Ammonia cracking limit for a metal-free nitride film: model Mo₂N against Mo at 900 K

PROBLEM

A film grows at T = 900 K from a molybdenum source and ammonia. The ammonia is fed at the partial pressure p₀ = 1 kPa in argon at the total pressure P = 100 kPa, so its mole fraction in the feed is x₀ = p₀/P = 0.01. Before the gas reaches the film, a fraction z of the NH₃ molecules fed has cracked by

2 NH₃ = N₂ + 3 H₂. (R1)

The nitride and the metal are related by

2 Mo₂N = 4 Mo + N₂. (R2)

Treat a model system with the assumed standard Gibbs energies of reaction ΔG₁° = −100 kJ/mol for (R1) and ΔG₂° = −10 kJ/mol for (R2). Both apply at the temperature T, per mole of N₂ formed, with the standard pressure p° = 100 kPa. The numerical results rest on these two assumed values and are those of the model. The gas constant is R = 8.314 J/(mol K). The premises are as follows.

1. The gases are ideal. A species at partial pressure p has the chemical potential μ = μ° + RT ln(p/p°). The total pressure stays at P.

2. The feed contains no N₂ and, except where hydrogen is added in part (d), no H₂. The fraction z is set upstream of the film. Neither the molybdenum source nor the growth of the film changes the composition of the gas.

3. The film exchanges nitrogen with the gas by NH₃ = N(film) + (3/2) H₂, and this exchange is at equilibrium. Exchange with molecular nitrogen is frozen in both directions: the film neither takes up nor releases N₂.

4. The possible solids are Mo and Mo₂N, each pure, stoichiometric and unstressed, with its bulk Gibbs energy at P = p°. The film takes the state of least Gibbs energy.

5. Except in part (e), the carrier is in large excess: terms of relative order x₀ in the partial pressures are dropped.

Find

(a) the effective nitrogen fugacity f at the film as a function of z, and its values at z = 0.5, 0.9, 0.99, 0.999 and 0.9999;

(b) the decomposition pressure p_d of the nitride and the greatest cracking zₘ up to which no metal is codeposited;

(c) whether spontaneous cracking can go as far as zₘ;

(d) the limit after each of three separate changes: p₀ is lowered to 0.1 kPa; ΔG₂° is raised by 5 kJ/mol; part of the argon is replaced by hydrogen at pₕ = 50 kPa;

(e) the error that premise 5 causes in the result of (b).

ANSWER

Let K = (p°)² exp(−ΔG₁°/RT) be the equilibrium constant of (R1), with the dimension of pressure squared. Under premises 1 to 5 and for 0 < z < 1, the film sees the nitrogen fugacity

f = (8/27)(K/p₀)(1 − z)²/z³. (1)

The film is nitride without metal while f exceeds the decomposition pressure

p_d = p° exp(−ΔG₂°/RT). (2)

This is the case for z < zₘ, where zₘ is the single root between 0 and 1 of

(1 − zₘ)²/zₘ³ = b, with b = (27/8)p₀p_d/K. (3)

In the model K = 6.36 × 10⁹ kPa², p_d = 381 kPa and zₘ = 0.999551. The fraction of the ammonia that survives must exceed yₘ = 1 − zₘ = 4.49 × 10⁻⁴. Spontaneous cracking can pass this limit, since it continues until the surviving fraction is 1.63 × 10⁻⁵. The three changes of part (d) move yₘ to 1.42 × 10⁻⁴, 3.21 × 10⁻⁴ and 0.0900, respectively. Without premise 5, yₘ is lower by 0.50 %.

SOLUTION

Step 1. Composition of the cracked gas

One mole of feed holds x₀ mol of NH₃ and (1 − x₀) mol of argon. By (R1), each cracked NH₃ molecule gives 1/2 molecule of N₂ and 3/2 molecules of H₂. After cracking there are x₀(1 − z) mol of NH₃, x₀z/2 mol of N₂ and 3x₀z/2 mol of H₂. With the argon they add up to (1 + x₀z) mol. Each partial pressure is the mole fraction times P, and x₀P = p₀, so

p(NH₃) = p₀(1 − z)/(1 + x₀z),
p(H₂) = 3p₀z/[2(1 + x₀z)],
p(N₂) = p₀z/[2(1 + x₀z)]. (4)

Premise 5 replaces 1 + x₀z by 1, which leaves

p(NH₃) = p₀(1 − z), p(H₂) = 3p₀z/2, p(N₂) = p₀z/2. (5)

Step 2. The fugacity set by ammonia and hydrogen

By premise 3 the chemical potential of nitrogen atoms in the film is

μ(N) = μ(NH₃) − (3/2)μ(H₂).

The effective fugacity f is defined as the pressure of ideal N₂ that would give the same μ(N) if it were in equilibrium with the film:

2μ(N) = μ°(N₂) + RT ln(f/p°). (6)

Thus f measures a chemical potential, while the mechanical pressure on the film remains P. Eliminating μ(N) and using premise 1 gives

RT ln(f/p°) = −[μ°(N₂) + 3μ°(H₂) − 2μ°(NH₃)] + 2RT ln[p(NH₃)/p°] − 3RT ln[p(H₂)/p°].

The first bracket is ΔG₁°. Taking the exponential and collecting the powers of p° gives

f = K p(NH₃)²/p(H₂)³. (7)

The unit on the right is kPa² × kPa²/kPa³ = kPa. Insertion of (5) yields

f = K p₀²(1 − z)²/[(27/8)p₀³z³] = (8/27)(K/p₀)(1 − z)²/z³,

which proves (1). With RT = 7.483 kJ/mol,

K = (100 kPa)² × exp(13.364) = 6.364 × 10⁹ kPa²,

and the factor that multiplies (1 − z)²/z³ is

(8/27)(K/p₀) = 1.886 × 10⁹ kPa.

Step 3. Which solid is stable

Let G(Mo) and G(Mo₂N) be the molar Gibbs energies of the solids. Forming one mole of Mo₂N from the metal, with nitrogen drawn from the gas at the potential μ(N), changes the Gibbs energy of film and gas together by

Δg = G(Mo₂N) − 2G(Mo) − μ(N).

For (R2), ΔG₂° = 4G(Mo) + μ°(N₂) − 2G(Mo₂N). With this and (6),

Δg = −ΔG₂°/2 − (RT/2) ln(f/p°) = (RT/2) ln(p_d/f), (8)

where p_d is given by (2). Since Δg vanishes at f = p_d, this is the nitrogen pressure at which the two solids coexist.

Consider a film with n moles of molybdenum atoms, of which a fraction φ is bound in the nitride. Its Gibbs energy, with that of the gas, exceeds the value for the purely metallic film by nφΔg/2. This is linear in φ. The minimum lies at φ = 1 when f > p_d and at φ = 0 when f < p_d, and every φ has the same Gibbs energy when f = p_d. Metal therefore first becomes possible when f has fallen to p_d. In the model

p_d = 100 kPa × exp(1.336) = 380.5 kPa.

Equations (1), (5) and (8) give the values asked for in part (a), together with the stable solid.

z | p(NH₃) in Pa | f in kPa | Δg in kJ/mol | solid
0.5 | 500 | 3.77 × 10⁹ | -60.3 | Mo₂N
0.9 | 100 | 2.59 × 10⁷ | -41.6 | Mo₂N
0.99 | 10 | 1.94 × 10⁵ | -23.3 | Mo₂N
0.999 | 1 | 1890 | -6.0 | Mo₂N
0.9999 | 0.100 | 18.9 | 11.2 | Mo

Step 4. The greatest cracking

The logarithmic derivative of (1) is

d ln f/dz = −2/(1 − z) − 3/z,

which is negative for 0 < z < 1. Moreover, f grows without bound as z → 0 and vanishes as z → 1. It therefore passes through p_d once, at a value zₘ, and exceeds p_d for all smaller z. Setting f = p_d in (1) proves (3). The constant is a pure number:

b = (27/8)p₀p_d/K = 2.018 × 10⁻⁷.

In terms of the surviving fraction y = 1 − z, the positive square root of (3) reads

yₘ = √b (1 − yₘ)^(3/2). (9)

Because 0 < yₘ < 1, equation (9) gives yₘ < √b = 4.492 × 10⁻⁴. The right side of (9) decreases with yₘ, so inserting this upper bound gives the lower bound yₘ > √b (1 − √b)^(3/2) = 4.489 × 10⁻⁴. Numerical solution between the bounds gives

yₘ = 4.489 × 10⁻⁴, zₘ = 0.999551.

At this limit the gas holds p(NH₃) = 0.4489 Pa and p(H₂) = 1.499 kPa. Substitution in (7) returns the decomposition pressure:

f = 6.364 × 10⁹ kPa² × (4.489 × 10⁻⁴ kPa)²/(1.499 kPa)³ = 381 kPa.

Step 5. Whether the limit can be reached

The Gibbs energy of reaction of (R1) in the actual gas is

ΔG₁ = RT ln[p(N₂)p(H₂)³/(K p(NH₃)²)] = RT ln[p(N₂)/f], (10)

where the second form follows from (7). Cracking is spontaneous while f > p(N₂). As z grows, f falls and p(N₂) rises, so spontaneous cracking ends at a single value zₑ, at which f = p(N₂) = p₀zₑ/2. With (1) this condition becomes

(1 − zₑ)/zₑ² = c, with c = (p₀/4)√(27/K).

The positive root of this quadratic equation is

zₑ = 2/[1 + √(1 + 4c)]. (11)

In the model c = 1.63 × 10⁻⁵, so zₑ = 0.999984 and 1 − zₑ = 1.63 × 10⁻⁵.

Since f decreases with z, the inequality zₘ < zₑ is equivalent to f(zₘ) > f(zₑ), that is, to

p_d > p₀zₑ/2. (12)

A nitride with p_d below p₀zₑ/2 would stay free of metal at every degree of cracking that the gas can reach spontaneously. Conversely, because zₑ < 1, the inequality p_d > p₀/2 is sufficient for (12).

In the model p₀zₑ/2 = 0.500 kPa, and p_d is 761 times as large. The limit can therefore be passed, and the film is metal for zₘ < z ≤ zₑ. In the fully equilibrated gas, (8) gives Δg = +24.8 kJ/mol. 

Step 6. Changes of feed and of nitride stability

With the definitions of K and p_d, the constant in (3) is

b = (27/8)(p₀/p°) exp[(ΔG₁° − ΔG₂°)/RT]. (13)

The two Gibbs energies enter through their difference, −90 kJ/mol. This is the standard Gibbs energy of 4 Mo + 2 NH₃ = 2 Mo₂N + 3 H₂, a reaction in which N₂ does not appear. Differentiating 2 ln yₘ − 3 ln(1 − yₘ) = ln b gives

d ln yₘ/d ln b = (1 − yₘ)/(2 + yₘ). (14)

This slope is positive, so a smaller b permits more cracking. At the limit found in step 4 it equals 0.4997, so yₘ varies there nearly as √b.

Lowering p₀ to 0.1 kPa gives b = 2.02 × 10⁻⁸ and, by (9), yₘ = 1.42 × 10⁻⁴. Dilution thus widens the range of z in which the film is nitride: at fixed z the numerator of (7) scales as p₀² and the denominator as p₀³.

Raising ΔG₂° by 5 kJ/mol at the original p₀ makes the nitride more stable. It lowers p_d to 195 kPa, which gives b = 1.03 × 10⁻⁷ and yₘ = 3.21 × 10⁻⁴.

With hydrogen in the feed and premise 5 retained, p(H₂) = pₕ + 3p₀z/2, and (7) becomes

f = K p₀²(1 − z)²/(pₕ + 3p₀z/2)³. (15)

This also decreases with z and vanishes at z = 1, but it starts from the finite value Kp₀²/pₕ³ = 5.09 × 10⁴ kPa. That value exceeds p_d, so there is again a single limit. Setting f = p_d gives

yₘ = (1/p₀) √{p_d [pₕ + 3p₀(1 − yₘ)/2]³/K},

in which the square root has the unit kPa. For pₕ = 50 kPa the root is yₘ = 0.0900, or zₘ = 0.910. The surviving fraction must be 201 times as large as without added hydrogen.

In all three cases f = p_d > p₀/2 > p(N₂) at the limit. By (10) cracking is still spontaneous there, so each limit can be passed.

How much ammonia must survive to keep the film free of metal with each feed? The plot shows f against y = 1 − z at 900 K, from (1) for p₀ = 1 kPa and 0.1 kPa and from (15) for pₕ = 50 kPa at the original p₀; the film is nitride where f lies above p_d = 381 kPa. Dilution moves the crossing from yₘ = 4.49 × 10⁻⁴ down to 1.42 × 10⁻⁴ and hydrogen moves it up to 0.0900, while spontaneous cracking of the original feed continues into the metal range until f meets p(N₂) at y = 1.63 × 10⁻⁵.

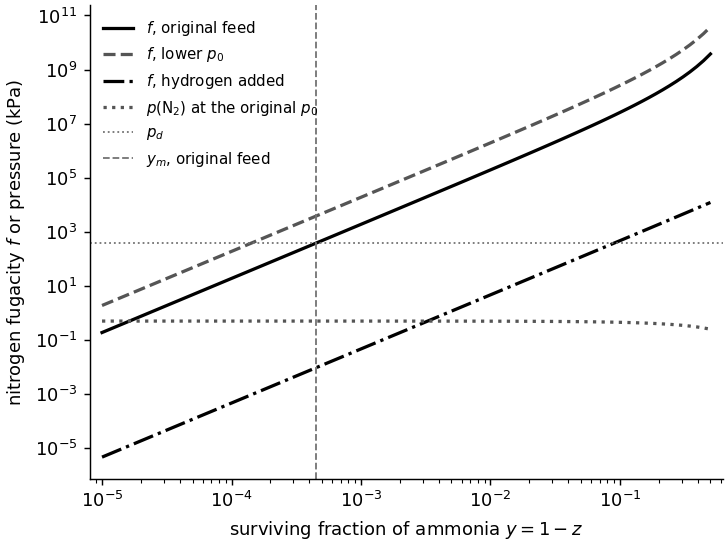

Step 7. Finite dilution

Inserting (4) instead of (5) into (7) leaves one net factor of 1 + x₀z:

f = (8/27)(K/p₀)(1 − z)²(1 + x₀z)/z³. (16)

The fugacity is therefore higher than (1) by the fraction x₀z, which is less than x₀. The condition f = p_d becomes

yₘ²[1 + x₀(1 − yₘ)] = b(1 − yₘ)³.

For x₀ = 0.01 and b = 2.018 × 10⁻⁷ its root is yₘ = 4.467 × 10⁻⁴, which lies 0.50 % below the value of step 4. The greatest cracking that avoids codeposited metal in the model is then zₘ = 0.999553, against 0.999551 under premise 5.